\section*{Self-diffusion from a colour field: a wrong derivation and its repair}

A colour field pushes half of the atoms of a simulated liquid one way and the other half the opposite way, and the resulting current yields the self-diffusion coefficient. The first attempt below is \textbf{wrong}: it discards the correlations between distinct atoms and so loses a factor $(N-1)/N$.

\subsection*{Premises}

Take an even number $N$ of identical classical atoms of mass $m$ in a periodic box. Their Hamiltonian $H_0$ is the kinetic energy plus a potential energy that is unchanged by a common translation and by any exchange of atoms. Each atom carries a label, its colour $c_i=(-1)^i$, which does not enter $H_0$. From time $t=0$ a constant field $F$, with the dimension of a force, acts along $x$:
\begin{equation}
H=H_0-F\sum_{i=1}^{N}c_i x_i ,\qquad \sum_i c_i=0,\qquad c_i^2=1 .
\end{equation}
Here $x_i$ is the unwrapped coordinate of atom $i$, and $v_i$ will denote the $x$ component of its velocity. The field exerts no net force, so the total momentum is conserved. We set it to zero, which gives at every instant
\begin{equation}
\sum_i v_i(t)=0 .
\label{eq:momentum}
\end{equation}

Initial states are drawn from the canonical distribution at temperature $T$, restricted to zero total momentum. Averages without the field are written $\langle\cdots\rangle_0$ and averages with it $\langle\cdots\rangle_F$. By exchange symmetry, all atoms share one self correlation and all pairs share one distinct correlation:
\begin{equation}
C_s(t)=\langle v_i(t)v_i(0)\rangle_0,\qquad
C_d(t)=\langle v_i(t)v_j(0)\rangle_0\quad(i\neq j).
\end{equation}
The target is the self-diffusion coefficient of this $N$-atom system, defined by the Green--Kubo integral, which we assume to converge:
\begin{equation}
D=\int_0^\infty C_s(t)\,dt .
\label{eq:D}
\end{equation}

The field drives the colour current $J=\sum_i c_i v_i$ and does work at the rate $dH_0/dt=FJ$. By Liouville's theorem, the phase-space density at time $t$ is therefore the equilibrium density multiplied by $\exp[(F/k_BT)\int_0^t J\,dt']$, where $k_B$ is Boltzmann's constant and the integral follows the trajectory that ends at the point considered. Expanding in $F$ and using the stationarity of equilibrium averages gives
\begin{equation}
\langle J(t)\rangle_F=\frac{F}{k_BT}\int_0^t\langle J(s)J(0)\rangle_0\,ds+O(F^2).
\label{eq:response}
\end{equation}
We define the response coefficient by taking the weak-field limit first:
\begin{equation}
\chi=\lim_{t\to\infty}\lim_{F\to0}\frac{\langle J(t)\rangle_F}{F}
=\frac{1}{k_BT}\int_0^\infty\langle J(s)J(0)\rangle_0\,ds .
\label{eq:chi}
\end{equation}

\subsection*{The wrong attempt}

Split the current correlation into terms with equal and with different indices:
\begin{equation}
\langle J(t)J(0)\rangle_0=N\,C_s(t)+C_d(t)\sum_{i\neq j}c_ic_j .
\label{eq:split}
\end{equation}
The attempt now argues that distinct atoms move independently, and that the alternating signs $c_ic_j$ would cancel any remainder. It keeps the first term alone:
\begin{equation}
\langle J(t)J(0)\rangle_0=N\,C_s(t)\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Inserting this in \eqref{eq:chi} and using \eqref{eq:D} gives $\chi=ND/(k_BT)$, and hence the estimate
\begin{equation}
D_{\mathrm{wrong}}=\frac{k_BT}{N}\,\chi\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

The attempt contradicts Newton's second law. Let $f_i$ be the $x$ component of the interatomic force on atom $i$. Multiplying each equation of motion by $c_i$ and summing gives
\begin{equation}
m\frac{dJ}{dt}=\sum_i c_if_i+NF .
\end{equation}
At $t=0$ the atoms are still in equilibrium. The averages $\langle f_i\rangle_0$ are equal by exchange symmetry, so their colour-weighted sum vanishes and
\begin{equation}
\left.\frac{d\langle J\rangle_F}{dt}\right|_{t=0^+}=\frac{NF}{m}.
\label{eq:newton}
\end{equation}

The response formula \eqref{eq:response} must reproduce this slope. The constraint \eqref{eq:momentum} leaves $N-1$ independent velocity components along $x$, so equipartition gives $Nm\,C_s(0)=(N-1)k_BT$, or
\begin{equation}
C_s(0)=\frac{N-1}{N}\,\frac{k_BT}{m}.
\label{eq:equip}
\end{equation}
With \eqref{eq:slip}, the predicted slope is
\begin{equation}
\frac{F}{k_BT}\,N\,C_s(0)=\frac{(N-1)F}{m}\qquad\text{(wrong)}.
\end{equation}
The current starts to grow as though one atom did not feel the field. Inserting $k_BT/m$ for $C_s(0)$ would hide the mismatch, but that value violates \eqref{eq:equip}.

The smallest system shows the fault at all times. For $N=2$ the constraint gives $v_1=-v_2$, so $J=2v_2$ and $\langle J(t)J(0)\rangle_0=4C_s(t)$. Equation \eqref{eq:slip} gives half of that.

\subsection*{The faulty line}

Equation \eqref{eq:split} is correct, and the fault is the step to \eqref{eq:slip}. Both arguments offered for that step are false.

First, the signs do not cancel. Each atom has $N/2$ partners of the opposite colour and $N/2-1$ of its own, so
\begin{equation}
\sum_{i\neq j}c_ic_j=\Big(\sum_i c_i\Big)^2-\sum_i c_i^2=-N .
\label{eq:signs}
\end{equation}

Second, distinct atoms are correlated, because the momentum of one atom is balanced by the other $N-1$. Multiply \eqref{eq:momentum} by $v_j(0)$ and average. One term of the sum is a self correlation and the rest are distinct correlations:
\begin{equation}
C_s(t)+(N-1)\,C_d(t)=0,\qquad C_d(t)=-\frac{C_s(t)}{N-1}.
\label{eq:distinct}
\end{equation}
The discarded term is the product of \eqref{eq:signs} and \eqref{eq:distinct}, namely $+N\,C_s(t)/(N-1)$. At $t=0$ it equals $k_BT/m$, which supplies the missing $F/m$ in the slope.

\subsection*{The mended derivation}

Keeping both terms of \eqref{eq:split} gives
\begin{equation}
\langle J(t)J(0)\rangle_0=N\,C_s(t)+\frac{N}{N-1}\,C_s(t)=\frac{N^2}{N-1}\,C_s(t).
\label{eq:mended}
\end{equation}
For $N=2$ this is $4C_s(t)$, as required. At $t=0$, with \eqref{eq:equip}, it is $Nk_BT/m$, which restores the slope \eqref{eq:newton}.

Integrating \eqref{eq:mended} over time and using \eqref{eq:D} and \eqref{eq:chi} gives
\begin{equation}
\chi=\frac{N^2}{N-1}\,\frac{D}{k_BT}.
\label{eq:chiD}
\end{equation}
Solving for $D$ yields the colour-field formula:
\begin{equation}
\boxed{\,D=\frac{N-1}{N^2}\,k_BT\,\lim_{t\to\infty}\lim_{F\to0}\frac{\big\langle\sum_i c_iv_i(t)\big\rangle_F}{F}\,}
\label{eq:result}
\end{equation}
It holds for identical classical atoms with equal numbers of the two colours, zero total momentum and a convergent integral \eqref{eq:D}.

\subsection*{Size of the error in a model silicon melt}

Dividing \eqref{eq:wrong} by \eqref{eq:result} gives
\begin{equation}
\frac{D_{\mathrm{wrong}}}{D}=\frac{N}{N-1},\qquad
\frac{D_{\mathrm{wrong}}-D}{D}=\frac{1}{N-1}.
\label{eq:error}
\end{equation}
The wrong formula overestimates $D$ by a fraction that is independent of the potential, the mass and the temperature. It survives the limit $F\to0$, so weakening the field does not remove it.

Consider a model of a silicon melt with atomic mass 28.085 amu. Assume a temperature of 1700 K, a diffusion coefficient $D$ of 20 nm$^2$/ns at each box size, and a field of 0.1 eV/nm. Assume also that the response is linear at this field, and that a thermostat removes the heat while leaving the zero momentum, $\chi$ and the equilibrium current fluctuations unchanged.

For 216 atoms, the initial slope of the current per atom is 0.3435 nm/ps$^2$, whereas the wrong attempt predicts 0.3420 nm/ps$^2$. By \eqref{eq:chiD}, the two colours eventually drift in opposite directions at a speed $\chi F/N$ of 13.72 m/s. From this drift, \eqref{eq:result} returns 20.00 nm$^2$/ns and \eqref{eq:wrong} returns 20.09 nm$^2$/ns.

Whether a run resolves the difference depends on its noise. For a run of length $t_r$, long compared with the decay time of $C_s$, the time-averaged current $\bar J$ has the variance
\begin{equation}
\operatorname{var}\bar J=\frac{2}{t_r}\int_0^{t_r}\Big(1-\frac{s}{t_r}\Big)\langle J(s)J(0)\rangle_0\,ds
\simeq\frac{2k_BT\chi}{t_r}.
\end{equation}
The relative standard error of $D$ is the square root of this variance divided by the mean current $\chi F$. It equals the bias $1/(N-1)$ at the run length
\begin{equation}
t_*=\frac{2(N-1)^3}{N^2D}\Big(\frac{k_BT}{F}\Big)^2 .
\end{equation}
The model gives the following values.

\begin{center}
\begin{tabular}{rrrr}
\hline
$N$ & $D_{\mathrm{wrong}}$ (nm$^2$/ns) & Overestimate (\%) & $t_*$ (ns)\\
\hline
64 & 20.32 & 1.59 & 13.1\\
216 & 20.09 & 0.465 & 45.7\\
512 & 20.04 & 0.196 & 109\\
1000 & 20.02 & 0.100 & 214\\
\hline
\end{tabular}
\end{center}

In a run longer than $t_*$, the bias exceeds the standard error. By \eqref{eq:error}, a value already obtained from \eqref{eq:wrong} is repaired, without a new simulation, by multiplying it by $(N-1)/N$.

The error of the mended formula keeps falling as $t_r^{-1/2}$, while that of the wrong formula levels off at the bias of 0.465%, however long the run. The curves show the root-mean-square relative error of $D$, bias and noise together, against the run length for the model melt with 216 atoms at 1700 K and a field of 0.1 eV/nm. They nearly coincide in short runs, where noise dominates, and the mended curve drops below the bias at $t_*$ = 45.7 ns.

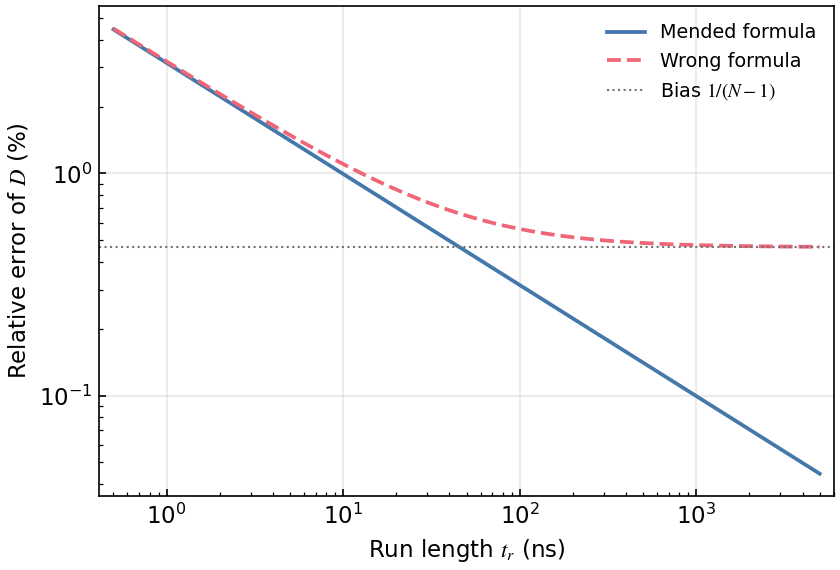

